\section*{Box-like spreading of a fixed donor dose in germanium}

Let $C(x,t)$ be the concentration of dissolved donors at depth $x\ge 0$ below a reflecting surface, and let $Q$ be their number per area. The electron concentration is $n$, its intrinsic value $n_i$, and $D_i$ is the donor diffusivity in intrinsic material. The comments below belong to this statement: if $C\gg n_i$ and the dose starts in a thin layer at the surface, then for $0\le x\le x_f$
\begin{equation}
C=\frac{\sqrt{x_f^2-x^2}}{2\sqrt{at}},\qquad
x_f=\left[\frac{8Q\sqrt{at}}{\pi}\right]^{1/2},\qquad
a=\frac{2D_i}{n_i^2},
\label{main}
\end{equation}
and $C=0$ for $x>x_f$.

Premises throughout: each donor is dissolved and singly ionised; donors move as pairs with doubly negative vacancies; pair formation is in local equilibrium; neutral vacancies have a uniform equilibrium concentration; electrons and holes obey Boltzmann statistics and carry no net current. Pairs and charged vacancies are so dilute that they count neither in the dose nor in the charge balance. A prime on $C$, $n$, $P$ or $\psi$ means $\partial/\partial x$.

\subsection*{Comment 1. On the factor 2 in $a$}

The square in $D\propto n^2$ comes from the vacancy charge. The factor 2 comes from the gradient of $n$: the vacancy charge adds two terms to the flux, and the drift of the pairs removes one.

\textbf{Problem 1.} Derive the donor flux for any ratio $C/n_i$, and show that the diffusivity tends to $aC^2$ for $C\gg n_i$.

\textbf{Solution.} The concentration of doubly negative vacancies is proportional to $n^2$. The law of mass action then gives the pair concentration
\begin{equation}
P=K\,C\,n^2 ,
\end{equation}
with $K$ constant at fixed temperature. A pair consists of a donor of charge $+1$ and a vacancy of charge $-2$, so it carries charge $-1$ in units of the elementary charge $q$. With the electrostatic potential $\psi$ and the pair diffusivity $D_P$, its flux is
\begin{equation}
J=-D_P\left(P'-\frac{q}{k_BT}\,P\,\psi'\right).
\end{equation}
Electrons without net current satisfy $n=n_i\exp(q\psi/k_BT)$, where $\psi=0$ marks $n=n_i$. Hence $q\psi'/k_BT=n'/n$. Insertion of $P$ gives
\begin{equation}
J=-D_PK\left(n^2C'+2Cnn'-Cnn'\right)
=-D_i\frac{n^2}{n_i^2}\left(C'+C\,\frac{n'}{n}\right),
\label{flux}
\end{equation}
with $D_i=D_PKn_i^2$. Of the two terms $Cnn'$ that the vacancy charge supplies, the drift of the negative pair removes one. The other one survives and increases the flux.

Neutrality requires $n-n_i^2/n=C$. Its derivative is $n'(1+n_i^2/n^2)=C'$. With both relations, (\ref{flux}) becomes $J=-D\,C'$ with
\begin{equation}
D=\frac{2D_i}{n_i^2}\,\frac{n^4}{n^2+n_i^2}.
\label{dfull}
\end{equation}
At $C=0$ one has $n=n_i$ and $D=D_i$, which confirms the meaning of $D_i$. To see the opposite limit, put $N=n/n_i\ge 1$, so that $C/n_i=N-1/N$. Division of the polynomials yields
\begin{equation}
D=a\left[C^2+n_i^2-\frac{n_i^2}{N^2(N^2+1)}\right].
\label{dexp}
\end{equation}
The last term is at most half of the one before it. For $C>0$ therefore
\begin{equation}
1<\frac{D}{aC^2}<1+\frac{n_i^2}{C^2},
\label{bound}
\end{equation}
and $D\to aC^2$ as $C/n_i\to\infty$. If the term $Cn'/n$ in (\ref{flux}) were dropped, $a$ would come out half as large.

\subsection*{Comment 2. On the power $t^{1/4}$}

The exponent follows before any profile is known, because the thin source brings no length of its own.

\textbf{Problem 2.} Conservation of donors with $D=aC^2$ reads
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(aC^2\frac{\partial C}{\partial x}\right).
\label{pde}
\end{equation}
The whole dose $Q$ sits at $x=0$ when $t=0$. Reduce (\ref{pde}) to an ordinary differential equation without parameters.

\textbf{Solution.} Reflection at $x=0$ turns the problem into that of a point source of dose $2Q$ on the full line. For this source the porous-medium equation, of which (\ref{pde}) is a case, has one non-negative weak solution, by the uniqueness theorem for finite point masses. The solution is thus fixed by $a$, $Q$, $x$ and $t$.

Count donors in a unit of their own, independent of length and time. Then $Q$ has the dimension number/length$^2$, and $a$ has the dimension length$^8$/(number$^2\,$time). In a product $a^{p}Q^{r}t^{s}$ the number cancels if $r=2p$, and the time cancels if $s=p$. What remains is length$^{4p}$. The one length that $a$, $Q$ and $t$ can form is therefore, up to a pure factor,
\begin{equation}
\ell=(aQ^2t)^{1/4}.
\end{equation}
A change of units cannot alter the solution, so
\begin{equation}
C=\frac{Q}{\ell}\,F(s),\qquad s=\frac{x}{\ell},\qquad \int_0^\infty F\,ds=1 .
\label{sim}
\end{equation}
From here on $s$ denotes this scaled depth. Every feature at fixed $s$ moves as $t^{1/4}$, and the concentration at that feature falls as $t^{-1/4}$.

Since $d\ell/dt=\ell/(4t)$, the two sides of (\ref{pde}) are
\begin{equation}
\frac{\partial C}{\partial t}=-\frac{Q}{4t\,\ell}\,\frac{d(sF)}{ds},\qquad
\frac{\partial}{\partial x}\left(aC^2\frac{\partial C}{\partial x}\right)
=\frac{aQ^3}{\ell^5}\,\frac{d}{ds}\left(F^2\frac{dF}{ds}\right).
\end{equation}
With $\ell^4=aQ^2t$ the second prefactor equals $Q/(t\,\ell)$. What is left is
\begin{equation}
\frac{d}{ds}\left(F^2\frac{dF}{ds}+\frac{sF}{4}\right)=0 .
\label{ode}
\end{equation}

\subsection*{Comment 3. On the square root and the number $8/\pi$}

Equation (\ref{ode}) is of second order, yet its solution needs one constant, and the dose supplies it. The surface removes the other.

\textbf{Problem 3.} Solve (\ref{ode}) for a reflecting surface. Show that the donors fill one interval that begins at the surface, and find its length.

\textbf{Solution.} The bracket in (\ref{ode}) is constant. At $s=0$ the first term vanishes because no flux crosses the surface, and the second vanishes with $s$. The constant is zero:
\begin{equation}
F\left(F\frac{dF}{ds}+\frac{s}{4}\right)=0 .
\label{fac}
\end{equation}
Wherever $F>0$, the second factor must vanish, so $F^2+s^2/4$ is constant there.

Take a point $s_1$ with $F(s_1)>0$ and go towards the surface. Along this way $F^2=F(s_1)^2+(s_1^2-s^2)/4$ does not decrease, so $F$ meets no zero before $s=0$. A region with donors thus reaches back to the surface without a gap. Going the other way, $F^2$ falls to zero at some $s_f$. Beyond $s_f$ the profile stays zero, since a positive value there would make $F(s_f)$ positive by the argument just given. Hence
\begin{equation}
F=\tfrac12\sqrt{s_f^2-s^2}\quad(0\le s\le s_f),\qquad F=0\quad(s>s_f).
\end{equation}
The integral of $F$ is half the area of a quarter disc of radius $s_f$:
\begin{equation}
1=\int_0^{s_f}F\,ds=\frac{\pi s_f^2}{8},\qquad s_f^2=\frac{8}{\pi}.
\end{equation}
Then $x_f=s_f\,\ell$ gives $x_f^2=8Q\sqrt{at}/\pi$. Equation (\ref{sim}) gives $C=Q\sqrt{x_f^2-x^2}/(2\ell^2)$, and $\ell^2=Q\sqrt{at}$ turns this into (\ref{main}).

The dose $Q$ lies on one side of the surface. If a source of total dose $Q$ spread in both directions instead, each side would hold $Q/2$, and the 8 under the root would become 4.

\subsection*{Comment 4. On the sharp front}

At $x_f$ the slope of $C$ is infinite. The flux formula then multiplies zero by infinity, and the product has to be worked out.

\textbf{Problem 4.} Find the flux near the front, and show that the front neither loses nor creates donors. Find the path of a thin layer of donors inside the profile.

\textbf{Solution.} Squaring (\ref{main}) gives $C^2=(x_f^2-x^2)/(4at)$, so $C\,\partial C/\partial x=-x/(4at)$ inside the profile. This product stays finite up to the front. The flux is
\begin{equation}
J=-aC^2\frac{\partial C}{\partial x}=\frac{x}{4t}\,C .
\label{vel}
\end{equation}
It vanishes at $x_f$ together with $C$, and so it joins the zero flux beyond the front without a jump. For a fixed depth $x_1<x_f$, integration of (\ref{pde}) gives
\begin{equation}
\frac{d}{dt}\int_{x_1}^{x_f}C\,dx
=C(x_f,t)\,\frac{dx_f}{dt}+J(x_1,t)-J(x_f,t)=J(x_1,t).
\end{equation}
The number of donors beyond $x_1$ changes by the flux through $x_1$ and by nothing else.

By (\ref{vel}) the mean donor velocity is $J/C=x/(4t)$. At the front this equals
\begin{equation}
\frac{dx_f}{dt}=\frac{x_f}{4t},
\end{equation}
which is also the derivative of (\ref{main}). A layer carried with the mean velocity obeys $dX/dt=X/(4t)$, so $X\propto t^{1/4}$ and $X/x_f$ is constant. The profile is stretched uniformly, and each layer keeps its place in the order of depth.

\subsection*{Comment 5. On the word ``box-like''}

The word can be given a number: the share of the dose that lies where $C$ exceeds half its surface value. For a rectangular box this share is 1.

\textbf{Problem 5.} Find the surface concentration $C_0$ and the share of the dose between the surface and depth $x$. Compare the share above half height with that for a constant diffusivity.

\textbf{Solution.} Equation (\ref{main}) at $x=0$, with $\sqrt{at}$ expressed by $x_f$, gives
\begin{equation}
C_0=\frac{x_f}{2\sqrt{at}}=\frac{4Q}{\pi x_f},\qquad
C=C_0\sqrt{1-z^2},\qquad z=\frac{x}{x_f}.
\label{peak}
\end{equation}
The mean concentration over the depth $x_f$ is $Q/x_f=\pi C_0/4$. The share of the dose down to $z$ is
\begin{equation}
G(z)=\frac4\pi\int_0^z\sqrt{1-v^2}\,dv
=\frac2\pi\left(z\sqrt{1-z^2}+\arcsin z\right).
\label{share}
\end{equation}
Half height lies at $z=\sqrt3/2$, and the share above it is $G(\sqrt3/2)=$ 0.942.

For constant diffusivity $D_c$, the same source gives $C=C_0\exp(-x^2/4D_ct)$. Half height lies at $x=2\sqrt{D_ct\ln 2}$, and the share above it is $\mathrm{erf}(\sqrt{\ln2})=$ 0.761. By this measure the profile (\ref{main}) is closer to a box than the Gaussian.

\subsection*{Comment 6. On the word ``thin''}

An implanted layer has a depth before the anneal starts. For a start profile of the form (\ref{main}) its effect can be found in closed form.

\textbf{Problem 6.} At $t=0$ the dose $Q$ has the profile $C\propto\sqrt{x_0^2-x^2}$ with front depth $x_0$. Find the front depth at time $t$, and the time needed to reach a given depth from a thin source.

\textbf{Solution.} The start profile is the thin-source solution at the earlier time count $t_0$ for which its front stands at $x_0$. The fourth power of (\ref{main}) gives
\begin{equation}
x_0^4=\left(\frac{8Q}{\pi}\right)^2a\,t_0 .
\end{equation}
Equation (\ref{pde}) does not contain $t$ explicitly, so the later profile is (\ref{main}) with $t+t_0$ in place of $t$. Its front depth $x_e$ obeys
\begin{equation}
x_e^4=x_0^4+\left(\frac{8Q}{\pi}\right)^2a\,t .
\label{thick}
\end{equation}
Fourth powers of depth add, so a start depth well below the final one has little weight. For $x_0=0$ the time to reach depth $x_g$ is
\begin{equation}
t_g=\left(\frac{\pi}{8Q}\right)^2\frac{x_g^4}{a}.
\label{inverse}
\end{equation}
Twice the depth takes $2^4$ times the time. Twice the dose reaches the same depth in a quarter of the time.

\subsection*{Comment 7. On $C\gg n_i$ at a front where $C=0$}

The premise of (\ref{main}) contradicts its own front. The question is what share of the dose this concerns.

\textbf{Problem 7.} Consider the inner region $C\ge C_0/4$ of the profile. Find the dose outside it, a bound on the error of $D=aC^2$ inside it, and the largest relative departure from neutrality that the profile implies there.

\textbf{Solution.} The region ends where $1-z^2=1/16$, that is at $z_1=\sqrt{15}/4$. By (\ref{share}) the dose outside is the fraction $1-G(z_1)=$ 0.00676, at all times.

Inside, (\ref{bound}) with $C\ge C_0/4$ gives
\begin{equation}
0<\frac{D}{aC^2}-1<\left(\frac{4n_i}{C_0}\right)^2 .
\label{derr}
\end{equation}
Since $C_0$ falls with time, this bound is weakest at the end of the anneal.

For the charge, let $p$ be the hole concentration and $\varepsilon$ the relative static dielectric constant. Poisson's equation with $\psi=(k_BT/q)\ln(n/n_i)$ reads
\begin{equation}
C+p-n=-\frac{\varepsilon\varepsilon_0k_BT}{q^2}\,(\ln n)'' .
\end{equation}
Put $n=C$ on the right, in keeping with $C\gg n_i$. From (\ref{main}), $(\ln C)''=-(x_f^2+x^2)/(x_f^2-x^2)^2$. Division by $C$ gives the relative departure
\begin{equation}
\delta(z)=\frac{\varepsilon\varepsilon_0k_BT}{q^2C_0x_f^2}\,
\frac{1+z^2}{(1-z^2)^{5/2}} .
\label{neut}
\end{equation}
It increases with $z$, so its largest value in the region is the one at $z_1$. With $C_0x_f=4Q/\pi$ this is
\begin{equation}
\delta_1=\frac{\pi\,\varepsilon\varepsilon_0k_BT}{4q^2Q\,x_f}\left(2-\tfrac1{16}\right)4^5 .
\label{dmax}
\end{equation}
It falls as $1/x_f$, so it is largest at the start of the anneal.

\subsection*{Comment 8. On antimony in germanium at 600~$^\circ$C}

All parts are now at hand. The transport parameters are those of a model of antimony-doped germanium, and the depths that follow are results of this model.

\textbf{Problem 8.} An antimony dose of 10¹⁵~cm$^{-2}$ in germanium is annealed for 60~s at 600~$^\circ$C. The start profile has the form of Problem 6 with front depth 100~nm. Assumed are an intrinsic diffusivity $D_i=$ 3 × 10⁻¹⁴~cm$^2$\,s$^{-1}$ and an intrinsic concentration $n_i=$ 2 × 10¹⁸~cm$^{-3}$ at this temperature. Find the front depth and the surface concentration, and check the premises by Problem 7. How long does a thin source take to reach 300~nm?

\textbf{Solution.} The coefficient is
\begin{equation}
a=\frac{2D_i}{n_i^2},
\end{equation}
which gives $a=$ 1.50 × 10⁻⁵⁰~cm$^8$\,s$^{-1}$. For a thin source, (\ref{main}) then gives
\begin{equation}
x_f=\left[\frac{8Q\sqrt{at}}{\pi}\right]^{1/2},
\end{equation}
that is $x_f=$ 492~nm. By (\ref{thick}) the start depth of 100~nm raises this value by 0.043 percent. In the sense of Comment 6 the implanted layer is thin.

The surface concentration from (\ref{peak}) is $C_0=$ 2.59 × 10¹⁹~cm$^{-3}$, which is 13.0 times the assumed $n_i$. Half of this concentration is still present at a depth of 426~nm.

Now the premises. In the inner region $C\ge C_0/4$, which holds 99.3 percent of the dose, (\ref{derr}) bounds the relative error of $D=aC^2$ at the end of the anneal by 9.54 percent. For the charge balance, take the static dielectric constant $\varepsilon=$ 16.2 of germanium (compiled value at 300~K, Ioffe Institute), and assume that it also holds at the anneal temperature of 873~K. Equation (\ref{dmax}) with the start depth in place of $x_f$ gives 10.5 percent as the largest relative departure from neutrality in the inner region at the start. At the end of the anneal the largest departure is 2.14 percent.

A thin source reaches 300~nm after the time (\ref{inverse}), which is 8.33~s. To double the depth $x_f$ found above, the anneal would have to last $2^4$ times as long, or 960~s, and the surface concentration would then be half of $C_0$, or 1.30 × 10¹⁹~cm$^{-3}$.

This last step, the doubling of the front depth in $2^4$ times the time, is illustrated by the thin-source profiles (\ref{main}) after 3.75~s, 60~s and 960~s, plotted for the dose of 10¹⁵~cm$^{-2}$ and the assumed $D_i$ and $n_i$. From each profile to the next the front moves to twice the depth and the surface concentration falls to half. Each profile is flat near the surface and drops steeply at its front.

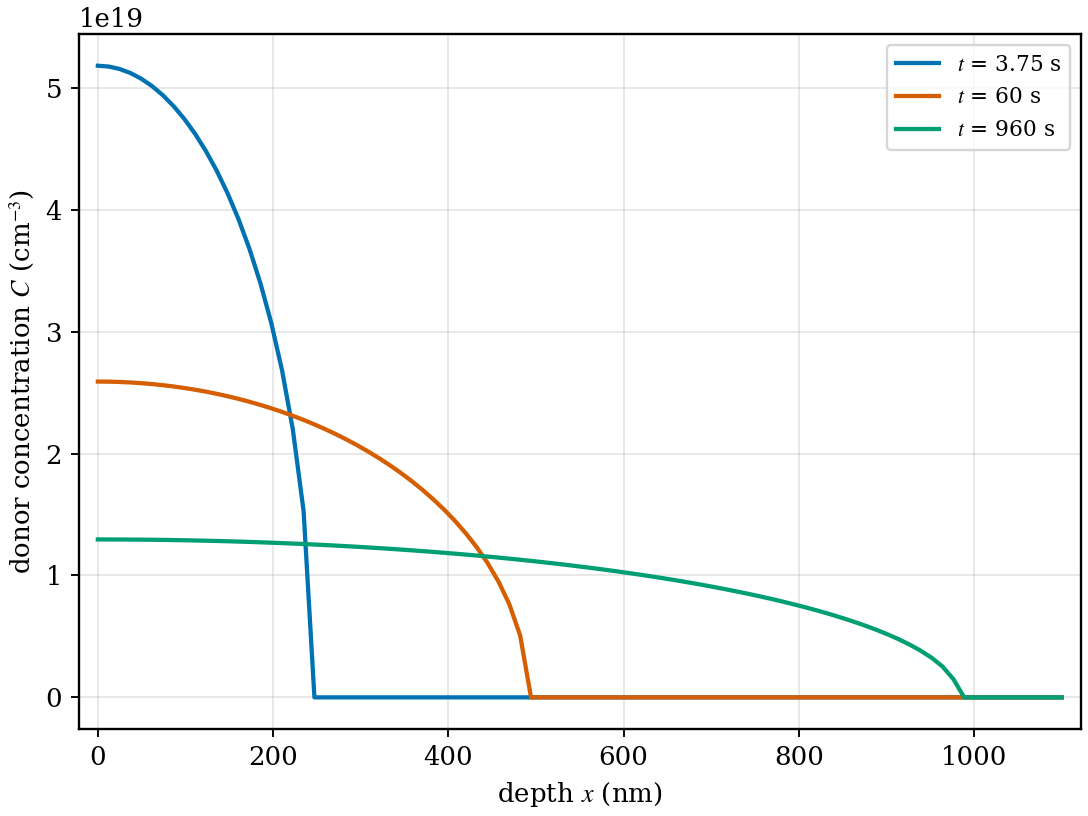

